# How much polarisation sensitivity rules out a one-level correction?

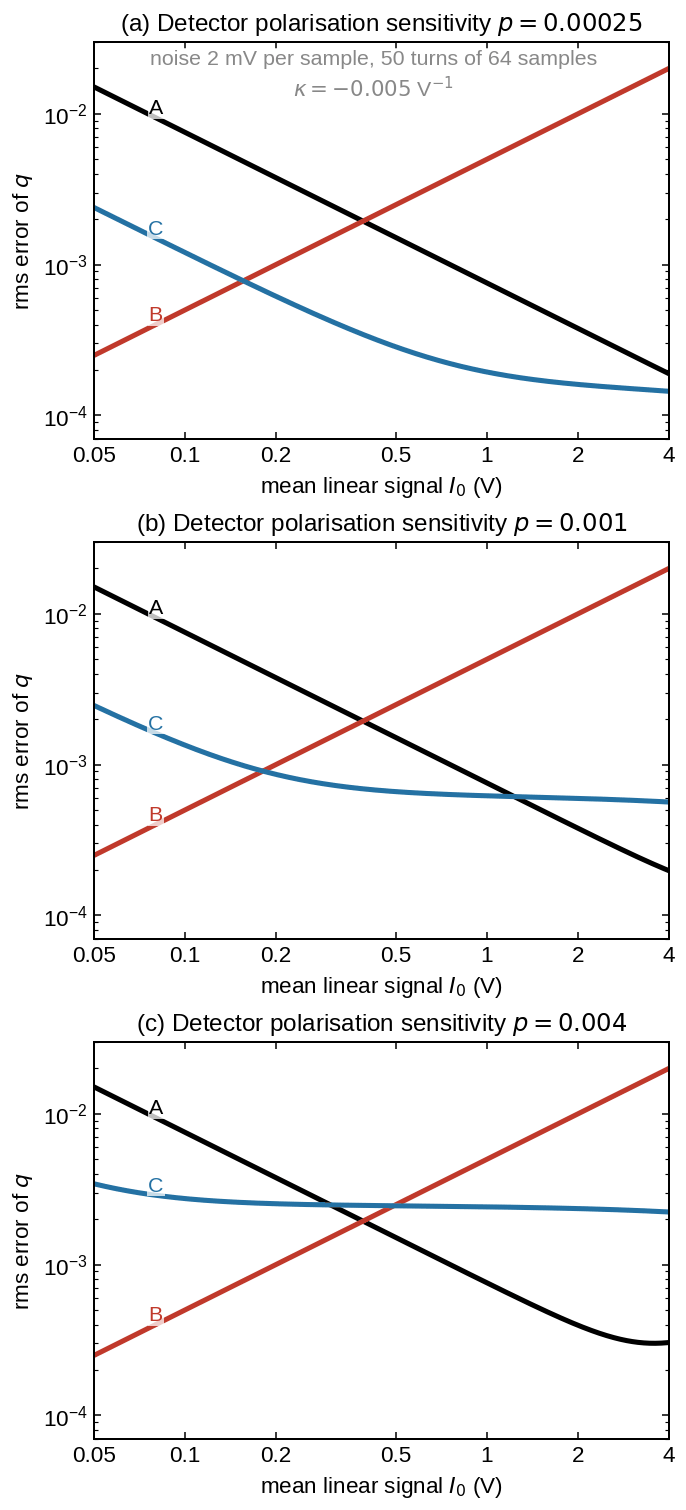

A rotating-analyser ellipsometer has a slightly compressive detector: a linear signal $I$ is recorded as $I+\kappa I^2$. The fractional nonlinearity to be found is $q=\kappa I_0$, with $I_0$ the mean linear signal. The curves are model errors for three options:

- **B:** make no correction, taking $q=0$.
- **C:** infer $q$ from the signal at four times the analyser angle, using one light level.
- **A:** split the same number of samples between full and half intensity, and take twice the difference of the two estimates.

A detector whose sensitivity varies with polarisation by a fraction $p$ also produces that fourth harmonic. This gives C a false offset that hardly changes with light level. Option A nearly cancels the offset but amplifies noise; the gap between black and blue at the left of panel (a) is the price.

**At what $p$ does C stop being the best choice anywhere?** The better of A and B is at its worst where black and red cross. Blue is flatter than either, so once it passes above that crossing, it has no winning range left.

In panel (c), the crossing lies at an error of $(1.9\pm0.1)\times10^{-3}$. Directly above it, blue reads $(2.5\pm0.1)\times10^{-3}$. Here the offset dominates C's error and is proportional to $p$, so

$$p_{\rm limit}\approx0.004\times\frac{1.9}{2.5}\approx0.0030\pm0.0002 .$$

Noise barely matters to this scaling. At the same signal in panel (a), blue is only about $3.4\times10^{-4}$ in total; added in quadrature, even all of that would change the panel (c) reading by about 1%.

Below the limit, C wins somewhere. In panel (b), A and B do too: the lowest curve's two changes of colour give the signals at which to switch method. In panel (a), blue stays below black up to 4 V, so the only switch is from B to C. Above the limit, it is from B to A.

The limit holds for the stated noise and $\kappa$, for light reflected from 10 nm of oxide on silicon, and for the polarisation axis assumed for the detector.